\section*{How does the mixing time of phosphorus in a laser-melted germanium layer respond to a change of conditions?}

\subsection*{Question}

I am modelling laser doping of germanium from a thin phosphorus source. A dose $Q=2.0 \times 10^{14}\ \mathrm{cm^{-2}}$ sits on the surface, and at $t=0$ a pulse melts the top layer. For my model melt I assume a fixed depth $d=40$ nm, a duration $t_m=100$ ns, a temperature $T=1300$ K and a phosphorus diffusivity $D_l=10\ \mathrm{nm^2/ns}$. I call the profile a box when the concentrations at top and bottom differ by less than a fraction $\varepsilon=0.05$ of the mean.

How long does the box take to form? Which way, and how far, does that time move if I make one of these changes?
\begin{enumerate}
\item Double the dose.
\item Melt to a depth of $60$ nm.
\item Heat the melt to $1400$ K at the same depth.
\item Tighten the tolerance tenfold.
\item Start with the dose spread evenly through the upper half of the melt.
\end{enumerate}
In which cases does my melt last long enough?

\subsection*{Answer}

The mixing time is a diffusion time, $d^2/(\pi^2D_l)$, multiplied by a logarithm. Depth and temperature act on the diffusion time, tolerance and source shape act on the logarithm, and the dose drops out.

\subsubsection*{The mixing time}

Let $x$ run from the surface, $x=0$, to the bottom of the melt, $x=d$. Take the liquid to be at rest, with $D_l$ independent of concentration, position and time. The whole dose is dissolved at $t=0$, and no phosphorus crosses either boundary. All profiles are those in the liquid before it freezes, and all numbers belong to this model. The concentration $C(x,t)$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=D_l\frac{\partial^2C}{\partial x^2},\qquad
\frac{\partial C}{\partial x}=0\quad\text{at }x=0\text{ and }x=d .
\end{equation}
The modes that satisfy the boundary conditions are $\cos(n\pi x/d)$. They are orthogonal, and for $n\ge1$ their squares integrate to $d/2$, so
\begin{equation}
C=\frac{Q}{d}\left[1+2\sum_{n=1}^{\infty}b_n\cos\frac{n\pi x}{d}\,e^{-n^2t/\tau}\right],\qquad
\tau=\frac{d^2}{\pi^2D_l},
\end{equation}
where
\begin{equation}
b_n=\frac1Q\int_0^d C(x,0)\cos\frac{n\pi x}{d}\,dx .
\label{eq:bn}
\end{equation}
A dose concentrated at the surface has $b_n=1$ for every $n$.

The even modes have equal values at the two ends and cancel in the top-to-bottom difference. Relative to the mean $Q/d$, that difference is
\begin{equation}
\Delta(t)=\frac{C(0,t)-C(d,t)}{Q/d}=4\sum_{n\ \mathrm{odd}}b_n\,e^{-n^2t/\tau}.
\label{eq:delta}
\end{equation}
The gradient $\partial C/\partial x$ obeys the diffusion equation and vanishes at both ends. By the maximum principle, a profile that starts non-increasing in $x$ therefore stays so. This covers an even layer at the top and, as its thin limit, the surface dose, so $\Delta$ measures the full spread of the profile.

Define $t_{\mathrm{mix}}$ as the time after which $\Delta$ stays below $\varepsilon$. For the surface dose each term of \eqref{eq:delta} is positive and decreasing, so $\Delta$ crosses $\varepsilon$ once. Put $q=e^{-t/\tau}$. Since $(2k+1)^2\ge1+8k$ for $k=0,1,2,\dots$, a geometric series bounds the sum:
\begin{equation}
4q<\Delta<\frac{4q}{1-q^8}.
\end{equation}
At the crossing, for $0<\varepsilon<4$, the left inequality gives $q<\varepsilon/4$. The right one then gives $q>(\varepsilon/4)(1-\eta)$, with $\eta=(\varepsilon/4)^8$. Taking logarithms and using $-\ln(1-\eta)<\eta/(1-\eta)$,
\begin{equation}
0<\frac{t_{\mathrm{mix}}}{\tau}-\ln\frac4\varepsilon<\frac{\eta}{1-\eta}.
\end{equation}
For your tolerance the upper bound is $6.0 \times 10^{-16}$. To that accuracy in $t_{\mathrm{mix}}/\tau$,
\begin{equation}
t_{\mathrm{mix}}\simeq\frac{d^2}{\pi^2D_l}\,\ln\frac4\varepsilon .
\label{eq:tmix}
\end{equation}
Your values give $\tau=16.2$ ns and $\ln(4/\varepsilon)=4.38$, hence $t_{\mathrm{mix}}=71.0$ ns. The box forms within the melt duration, at a level $Q/d=5.0 \times 10^{19}\ \mathrm{cm^{-3}}$.

\subsubsection*{1. Twice the dose}

\emph{Reasoning.} The equation is linear, so doubling the dose doubles both the difference and the mean. Their ratio, and with it the mixing time, should not move.

\emph{Calculation.} $Q$ is absent from \eqref{eq:delta}. The time stays at $71.0$ ns and the level rises to $1.0 \times 10^{20}\ \mathrm{cm^{-3}}$. If you keep the allowed absolute difference fixed instead, $\varepsilon$ is halved, which adds $\tau\ln2=11.2$ ns.

\subsubsection*{2. A deeper melt}

\emph{Reasoning.} The dopant has farther to go. The one time that can be built from $d$ and $D_l$ is $d^2/D_l$, so the mixing time should grow as the square of the depth.

\emph{Calculation.} With primes marking the changed case, \eqref{eq:tmix} gives
\begin{equation}
\frac{t'_{\mathrm{mix}}}{t_{\mathrm{mix}}}=\left(\frac{d'}{d}\right)^2=2.25,
\end{equation}
so $t'_{\mathrm{mix}}=160$ ns. The difference left at the fixed time $t_m$ responds more steeply, because $d$ stands in its exponent. The first term of \eqref{eq:delta} gives
\begin{equation}
\frac{\partial\ln\Delta(t_m)}{\partial\ln d}=\frac{2t_m}{\tau},
\end{equation}
which is $12.3$ at your original depth. The full step to $60$ nm multiplies $\Delta(t_m)$ by $30.8$.

\subsubsection*{3. A hotter melt}

\emph{Reasoning.} Assume $D_l\propto\exp(-E_a/k_BT)$, with $k_B$ the Boltzmann constant and an assumed activation energy $E_a=0.2$ eV. Heating then speeds up every mode by the same factor, so the time should fall. To first order the fractional fall is $E_a/k_BT=1.79$ times the fractional rise in temperature, or $14$\%.

\emph{Calculation.} At fixed depth,
\begin{equation}
\frac{t'_{\mathrm{mix}}}{t_{\mathrm{mix}}}=\frac{D_l}{D_l'}
=\exp\left[-\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)\right]=0.880.
\end{equation}
The time falls by $12$\%, to $62.5$ ns. Since $d^2/D_l$ is what matters, a simultaneous deepening by the factor $\sqrt{D_l'/D_l}$, or $6.6$\%, would cancel this gain.

\subsubsection*{4. A tenfold tighter tolerance}

\emph{Reasoning.} More decay is needed, so the time should rise. The late decay is a single exponential, so each factor of ten should cost the same added time.

\emph{Calculation.} Replacing $\varepsilon$ by $\varepsilon/10$ in \eqref{eq:tmix} gives
\begin{equation}
t'_{\mathrm{mix}}-t_{\mathrm{mix}}=\tau\ln10=37.3\ \mathrm{ns}.
\end{equation}
The time rises by $53$\%, to $108$ ns.

\subsubsection*{5. A source spread through the upper half}

\emph{Reasoning.} The decay rates belong to the melt and do not change. The slowest mode starts smaller, because $b_1$ is the average of $\cos(\pi x/d)$ over the source, and that cosine is largest at the surface. The time should fall by $\tau$ times the logarithm of the reduction factor.

\emph{Calculation.} For a dose spread evenly over $0<x<a$ with $a<d$, \eqref{eq:bn} gives
\begin{equation}
b_n=\frac{\sin n\theta}{n\theta},\qquad \theta=\frac{\pi a}{d}.
\end{equation}
Because $|\sin n\theta|\le n\sin\theta$ for $0<\theta<\pi$, we have $|b_n|\le b_1$. The higher terms of \eqref{eq:delta} thus amount to at most a fraction $q^8/(1-q^8)$ of the first. Keeping the first,
\begin{equation}
t'_{\mathrm{mix}}\simeq\tau\ln\frac{4b_1}{\varepsilon}.
\end{equation}
For $a=d/2$, $b_1=2/\pi$, and the time falls by $\tau\ln(\pi/2)=7.32$ ns, to $63.7$ ns. At that time the bound on the omitted fraction is $2.2 \times 10^{-14}$.

\subsubsection*{Does the melt last long enough?}

The table compares the cases, with $\Delta(t_m)$ evaluated from \eqref{eq:delta} at $t_m=100$ ns.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $t_{\mathrm{mix}}$ (ns) & Ratio to original & $\Delta(t_m)$ (\%) & Box by $t_m$? \\
\hline
Original & $71.0$ & 1 & $0.838$ & yes \\
Twice the dose & $71.0$ & 1 & $0.838$ & yes \\
Deeper melt & $160$ & $2.25$ & $25.8$ & no \\
Hotter melt & $62.5$ & $0.880$ & $0.362$ & yes \\
Tighter tolerance & $108$ & $1.53$ & $0.838$ & no \\
Spread source & $63.7$ & $0.897$ & $0.533$ & yes \\
\hline
\end{tabular}
\end{center}

Of the five changes, the deeper melt moves the time most. Setting $t_{\mathrm{mix}}=t_m$ in \eqref{eq:tmix} gives the greatest depth that a surface dose can fill as a box:
\begin{equation}
d_{\max}\simeq\pi\sqrt{\frac{D_lt_m}{\ln(4/\varepsilon)}} .
\end{equation}
This is $47.5$ nm at your original tolerance, less than the $60$ nm of the deeper melt. At the tighter tolerance it is $38.4$ nm, less than your original $40$ nm.

The late decay is a straight line in every case when $\Delta(t)$ is plotted on a logarithmic scale, here with one change at a time from a surface dose with $d=40$ nm, $T=1300$ K and $D_l=10\ \mathrm{nm^2/ns}$. Depth and temperature change the slope of the line, while spreading the source only shifts it down. All curves but that of the deeper melt cross $\varepsilon=0.05$ before $t_m=100$ ns, and the original one reaches $\varepsilon/10$ only after the melt has ended.

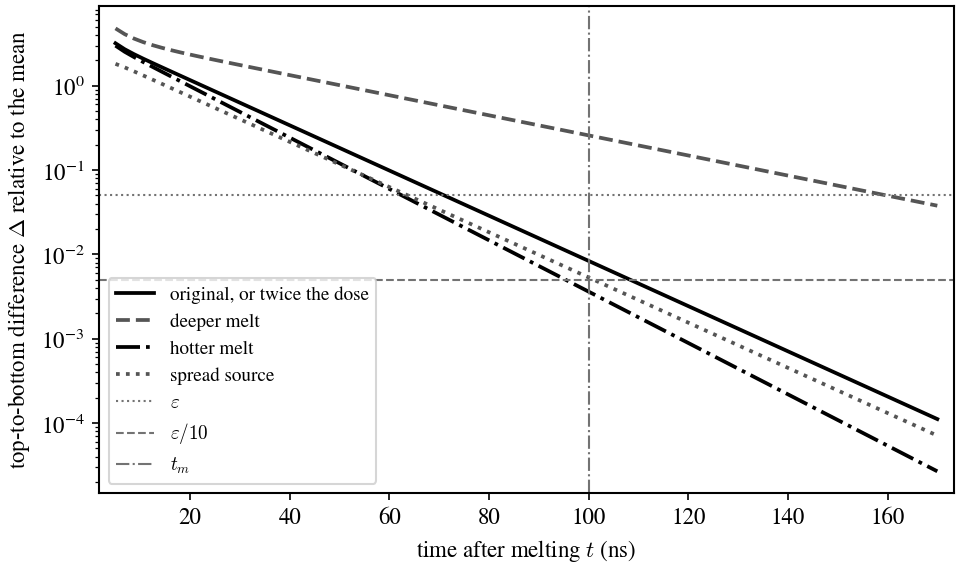

